# Electron–phonon resistance at a metal–dielectric contact

## Statement

Let a thick metal touch a dielectric, and let heat cross the contact through the lattice of the metal while its electrons exchange no heat with the dielectric. Let $k_e$ and $k_p$ be the thermal conductivities of the electrons and the phonons in the metal, and let $g$ be the power that electrons pass to phonons per unit volume and per unit temperature difference. The loss of equilibrium between electrons and phonons near the contact then adds the resistance (for unit area)

$$R_{ep}=\left(\frac{k_e}{k_e+k_p}\right)^{3/2}\frac{1}{\sqrt{g\,k_p}} .\tag{1}$$

For $k_p/k_e\to0$ at fixed $g$ and $k_p$ it tends to $1/\sqrt{g k_p}$. The derivation below starts from the two heat balances of the metal, gives the temperature profiles, obtains (1) by two routes, and extends it to a film of finite thickness.

## Premises and conventions

The contact is the plane $x=0$, and the metal fills $x>0$. The following premises hold.

1. The state is steady and depends on $x$ alone. No heat is generated in the metal.
2. At each $x$ the electrons have a temperature $T_e(x)$ and the phonons a temperature $T_p(x)$. Each group obeys Fourier's law with its own conductivity.
3. The electrons give the phonons the power $g(T_e-T_p)$ per unit volume.
4. The quantities $k_e$, $k_p$ and $g$ are positive constants.
5. The electron heat flux vanishes at $x=0$.
6. The difference $T_e-T_p$ stays bounded as $x\to\infty$. This is the meaning of a thick metal.
7. The phonons of the metal pass heat to the dielectric through a boundary resistance $R_b$, so that $T_p(0)-T_d=R_bJ$, where $T_d$ is the temperature of the dielectric at its surface.

Fluxes are counted as positive when heat moves toward the contact, that is, in the direction of decreasing $x$. With this sign Fourier's law reads

$$J_e=k_e\frac{dT_e}{dx},\qquad J_p=k_p\frac{dT_p}{dx},\qquad J=J_e+J_p .\tag{2}$$

The abbreviations $k=k_e+k_p$ and $\theta=T_e-T_p$ are used throughout.

The resistance of the contact needs a definition, because the metal has two temperatures near it. Far from the contact the two temperatures merge into one straight line, as shown below. Let $T_0$ be the value of that line when it is extended to $x=0$. The total resistance of the contact is defined as

$$R_{tot}=\frac{T_0-T_d}{J}=\frac{T_0-T_p(0)}{J}+R_b .\tag{3}$$

The first term on the right is the added resistance $R_{ep}$. Multiplied by $J$, it is the part of the temperature drop that lies inside the metal and exceeds the drop of a metal in equilibrium.

## The two heat balances

Consider a slab of the metal between $x$ and $x+dx$. Electrons bring in the heat flux $J_e(x+dx)$ through the far face and carry away $J_e(x)$ through the near face. In the steady state the difference equals the power given to the phonons, $g\theta\,dx$. The phonons carry away more than they bring in, by the same amount. Hence

$$k_e\frac{d^2T_e}{dx^2}=g\theta,\qquad k_p\frac{d^2T_p}{dx^2}=-g\theta .\tag{4}$$

Two combinations of these equations decouple the problem.

**Sum.** Adding the equations gives $d(J_e+J_p)/dx=0$, so the total flux $J$ is the same at every $x$. A further integration of $k_eT_e'+k_pT_p'=J$, where a prime denotes $d/dx$, yields

$$\bar T(x)\equiv\frac{k_eT_e+k_pT_p}{k}=\bar T(0)+\frac{J}{k}x .\tag{5}$$

The mean temperature weighted by the conductivities is thus a straight line up to the contact itself.

**Difference.** Dividing the first equation of (4) by $k_e$, the second by $k_p$, and subtracting gives

$$\frac{d^2\theta}{dx^2}=g\left(\frac1{k_e}+\frac1{k_p}\right)\theta=\frac{\theta}{\delta^2},\qquad
\delta=\sqrt{\frac{k_ek_p}{g(k_e+k_p)}} .\tag{6}$$

The length $\delta$ is the depth over which electrons and phonons come to a common temperature.

The definitions of $\bar T$ and $\theta$ can be inverted to recover the two temperatures:

$$T_e=\bar T+\frac{k_p}{k}\theta,\qquad T_p=\bar T-\frac{k_e}{k}\theta .\tag{7}$$

Subtracting the second from the first returns $\theta$, and weighting them by $k_e/k$ and $k_p/k$ returns $\bar T$.

## Boundary conditions and profiles

The general solution of (6) is $\theta=Ae^{-x/\delta}+Be^{x/\delta}$. Premise 6 requires $B=0$.

The constant $A$ follows from the fluxes at the contact. Premise 5 states that $J_e(0)=0$, so $T_e'(0)=0$. The phonons then carry the whole flux there, and $T_p'(0)=J/k_p$. The difference of the two slopes is

$$\theta'(0)=-\frac{J}{k_p} .\tag{8}$$

Since $\theta'(0)=-A/\delta$, the amplitude is $A=J\delta/k_p$, and

$$\theta(x)=\frac{J\delta}{k_p}\,e^{-x/\delta} .\tag{9}$$

For $J>0$ the electrons are hotter than the phonons near the contact. They arrive with heat that they cannot pass to the dielectric, and must give it to the lattice first.

As $x\to\infty$, $\theta$ vanishes, and by (7) both temperatures approach $\bar T$. The line that defines $T_0$ is therefore the line (5), and $T_0=\bar T(0)$. Inserting (5) and (9) into (7) gives the complete profiles

$$T_e=T_0+\frac{J}{k}x+\frac{J\delta}{k}e^{-x/\delta},\tag{10}$$

$$T_p=T_0+\frac{J}{k}x-\frac{k_e}{k}\frac{J\delta}{k_p}e^{-x/\delta}.\tag{11}$$

Differentiation of (10) gives $T_e'=(J/k)(1-e^{-x/\delta})$, which vanishes at $x=0$ as required.

Inserting (5) and (9) into (7) splits the straight line $\bar T$ into the two profiles plotted here for $k_e/k_p=3$, with depth in units of $\delta$ and temperature counted from $T_0$ in units of $J\delta/k$. Toward the contact the electron curve levels off above the line, while the phonon curve drops steeply below it. The gap between the line and the phonon curve at $x=0$ is the drop $T_0-T_p(0)=JR_{ep}$ that defines the added resistance.

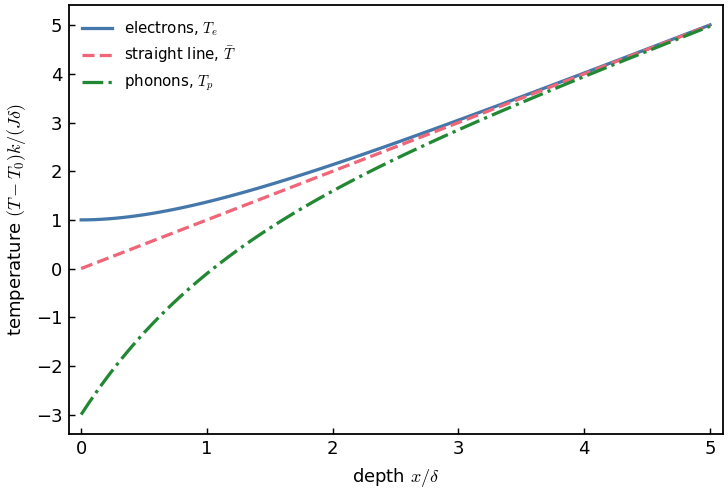

The fluxes follow from (2):

$$J_e=\frac{k_e}{k}J\left(1-e^{-x/\delta}\right),\qquad
J_p=J\left(\frac{k_p}{k}+\frac{k_e}{k}e^{-x/\delta}\right).\tag{12}$$

Their sum is $J$ at every $x$. Far from the contact, electrons carry the fraction $k_e/k$ of the flux. All of this share passes to the phonons before the contact is reached, as the integral of the exchanged power confirms:

$$\int_0^\infty g\theta\,dx=\frac{gJ\delta^2}{k_p}=\frac{k_e}{k}J .\tag{13}$$

## The added resistance

Setting $x=0$ in (11) gives the drop from the extended line to the lattice temperature at the contact:

$$R_{ep}=\frac{T_0-T_p(0)}{J}=\frac{k_e}{k}\,\frac{\delta}{k_p} .\tag{14}$$

With $\delta$ from (6),

$$\frac{\delta}{k_p}=\frac1{k_p}\sqrt{\frac{k_ek_p}{gk}}=\sqrt{\frac{k_e}{k}}\,\frac1{\sqrt{gk_p}} .$$

Multiplication by $k_e/k$ produces the exponent $3/2$ and hence (1). One half of the exponent comes from the exchange length. The remaining unit comes from the position of the lattice temperature relative to the weighted mean.

Equation (14) has a second form. Because $1/k_p-1/k=k_e/(kk_p)$,

$$R_{ep}=\delta\left(\frac1{k_p}-\frac1k\right).\tag{15}$$

The added resistance equals the excess resistance of a layer of thickness $\delta$ in which phonons alone conduct, compared with the same layer of metal in equilibrium.

The boundary resistance $R_b$ does not enter $R_{ep}$. The two resistances add in (3) because the same flux $J$ passes through both. Reversing the heat flow changes the sign of $J$, of $\theta$ and of every temperature drop, so the ratio (14) is unchanged.

## A second route through the dissipation integral

The result can also be obtained from an integral over the metal. Multiply the first equation of (4) by $T_e$ and the second by $T_p$, and add them:

$$T_eJ_e'+T_pJ_p'=g\theta^2 .$$

Integration by parts from $0$ to a depth $\ell$ gives

$$\left[T_eJ_e+T_pJ_p\right]_0^{\ell}=\int_0^{\ell}\left(k_eT_e'^2+k_pT_p'^2+g\theta^2\right)dx .\tag{16}$$

At $x=0$ the bracket is $JT_p(0)$, since $J_e(0)=0$. At $x=\ell$, (7) turns it into $J\bar T(\ell)+\theta(k_pJ_e-k_eJ_p)/k$. The fluxes are bounded by (12), so the second part vanishes as $\ell\to\infty$. With $\bar T(\ell)=T_0+J\ell/k$, the left side of (16) tends to $J^2\ell/k+J^2R_{ep}$, in the sense that the difference between the two vanishes.

On the right side, the slopes from (7) are $T_e'=J/k+(k_p/k)\theta'$ and $T_p'=J/k-(k_e/k)\theta'$. The terms linear in $\theta'$ cancel when the squares are weighted and added, and

$$k_eT_e'^2+k_pT_p'^2=\frac{J^2}{k}+\frac{k_ek_p}{k}\theta'^2 .\tag{17}$$

The constant term integrates to $J^2\ell/k$ and cancels against the left side. By (6), $k_ek_p/k=g\delta^2$, and by (9), $\delta^2\theta'^2=\theta^2$. The remaining two terms are therefore equal, and

$$J^2R_{ep}=\int_0^\infty 2g\theta^2\,dx=g\delta\,\theta(0)^2=\frac{g\delta^3}{k_p^2}J^2 .\tag{18}$$

Since $g\delta^2=k_ek_p/k$, the factor $g\delta^3/k_p^2$ equals $k_e\delta/(kk_p)$, in agreement with (14). Each contribution is non-negative, which shows why the loss of equilibrium raises the resistance.

## The limit of dominant electron conduction

Let $r=k_p/k_e$. Equation (1) becomes

$$R_{ep}=\frac{(1+r)^{-3/2}}{\sqrt{gk_p}} .\tag{19}$$

For $r\to0$ at fixed $g$ and $k_p$, the numerator tends to 1 and $R_{ep}\to1/\sqrt{gk_p}$. The function $(1+r)^{-3/2}$ decreases and is convex for $r>0$, so it lies below 1 and above its tangent at $r=0$:

$$1-\frac32r<(1+r)^{-3/2}<1 .\tag{20}$$

The simple form $1/\sqrt{gk_p}$ is thus an upper bound on $R_{ep}$. The amount by which it exceeds $R_{ep}$, divided by $1/\sqrt{gk_p}$, is less than $3r/2$.

The conductivity in the limiting form is that of the phonons, although electrons carry most of the heat in the interior when $r\ll1$. The reason is visible in (15): close to the contact the lattice has to carry the flux alone.

The logarithmic derivatives of (1) show how each parameter acts:

$$\frac{\partial\ln R_{ep}}{\partial\ln g}=-\frac12,\qquad
\frac{\partial\ln R_{ep}}{\partial\ln k_p}=-\frac12-\frac{3k_p}{2k},\qquad
\frac{\partial\ln R_{ep}}{\partial\ln k_e}=\frac{3k_p}{2k} .\tag{21}$$

Stronger coupling and better phonon conduction lower the resistance. Better electron conduction raises it, because a larger share of the heat must then change carriers.

## A film between two dielectrics

Premise 6 can be replaced by a second contact. Let the metal fill $0<x<L$, with a dielectric on each side and no electron heat flux at either face. Equations (4) to (7) remain valid. Condition (8) now holds at both ends:

$$\theta'(0)=\theta'(L)=-\frac{J}{k_p} .$$

The solution is

$$\theta(x)=\frac{J\delta}{k_p}\,\frac{\sinh[(L/2-x)/\delta]}{\cosh[L/(2\delta)]} .\tag{22}$$

It satisfies (6), and its slope at both ends is $-J/k_p$. It is also unique. The difference $u$ of two solutions obeys $u''=u/\delta^2$ with $u'=0$ at both ends. Multiplying by $u$ and integrating by parts gives $\int_0^L(u'^2+u^2/\delta^2)\,dx=0$, so $u=0$.

Equation (22) gives $\theta(0)=-\theta(L)=(J\delta/k_p)\tanh[L/(2\delta)]$. The lattice temperatures at the two faces then differ, by (5) and (7), by

$$T_p(L)-T_p(0)=\frac{JL}{k}+\frac{k_e}{k}\left[\theta(0)-\theta(L)\right].$$

Division by $J$ and use of (14) give the resistance of the film between its two lattice boundaries:

$$R_{film}=\frac Lk+2R_{ep}\tanh\frac{L}{2\delta} .\tag{23}$$

Two limits follow.

- For $L/\delta\to\infty$ the added part tends to $2R_{ep}$, one thick-metal resistance for each contact. The fraction by which it falls short of $2R_{ep}$ is $1-\tanh[L/(2\delta)]=2/(e^{L/\delta}+1)$.
- For $L/\delta\to0$ the hyperbolic tangent can be replaced by its argument, and the added part becomes $R_{ep}L/\delta$. By (15) the total is then $L/k_p$. The electrons drop out of the heat conduction, since they have no room to exchange heat with the lattice.

## Numerical illustration: a metal line on a dielectric barrier

The illustration is a model of the arrangement of copper on a silicon nitride barrier. Its transport parameters are assumed, so the results belong to the model and are not measured properties of copper or silicon nitride. The heat flux and the film thickness are given conditions.

| Quantity | Value | Status |
|---|---|---|
| $k_e$ | 400 W/(m K) | assumed |
| $k_p$ | 10 W/(m K) | assumed |
| $g$ | 10¹⁷ W/(m³ K) | assumed |
| $R_b$ | 5 × 10⁻⁹ m² K/W | assumed |
| $J$ | 10⁸ W/m² | given |
| $L$ | 40 nm | given |

**Thick metal.** Equation (6) gives the exchange length $\delta$ = 9.88 nm. Equation (1) gives

$R_{ep}$ = 9.64 × 10⁻¹⁰ m² K/W.

The limiting form $1/\sqrt{gk_p}$ gives 1.00 × 10⁻⁹ m² K/W. The difference is 3.64 percent of the limiting value, below the bound of 3.75 percent from (20).

The total resistance of the contact is $R_b+R_{ep}$ = 5.96 × 10⁻⁹ m² K/W, of which $R_{ep}$ makes up 16.2 percent. At the given flux, the added drop $JR_{ep}$ is 0.0964 K, and the electrons at the contact are hotter than the lattice by $J\delta/k_p$ = 0.0988 K. A layer of the metal in equilibrium has the resistance $R_{ep}$ when its thickness is $kR_{ep}$ = 395 nm.

**Film between two such barriers.** For the given thickness, $\tanh[L/(2\delta)]$ = 0.966. The two contacts together add 1.86 × 10⁻⁹ m² K/W, while the equilibrium term $L/k$ is 9.76 × 10⁻¹¹ m² K/W. By (23), the resistance between the two lattice boundaries of the film is

$R_{film}$ = 1.96 × 10⁻⁹ m² K/W.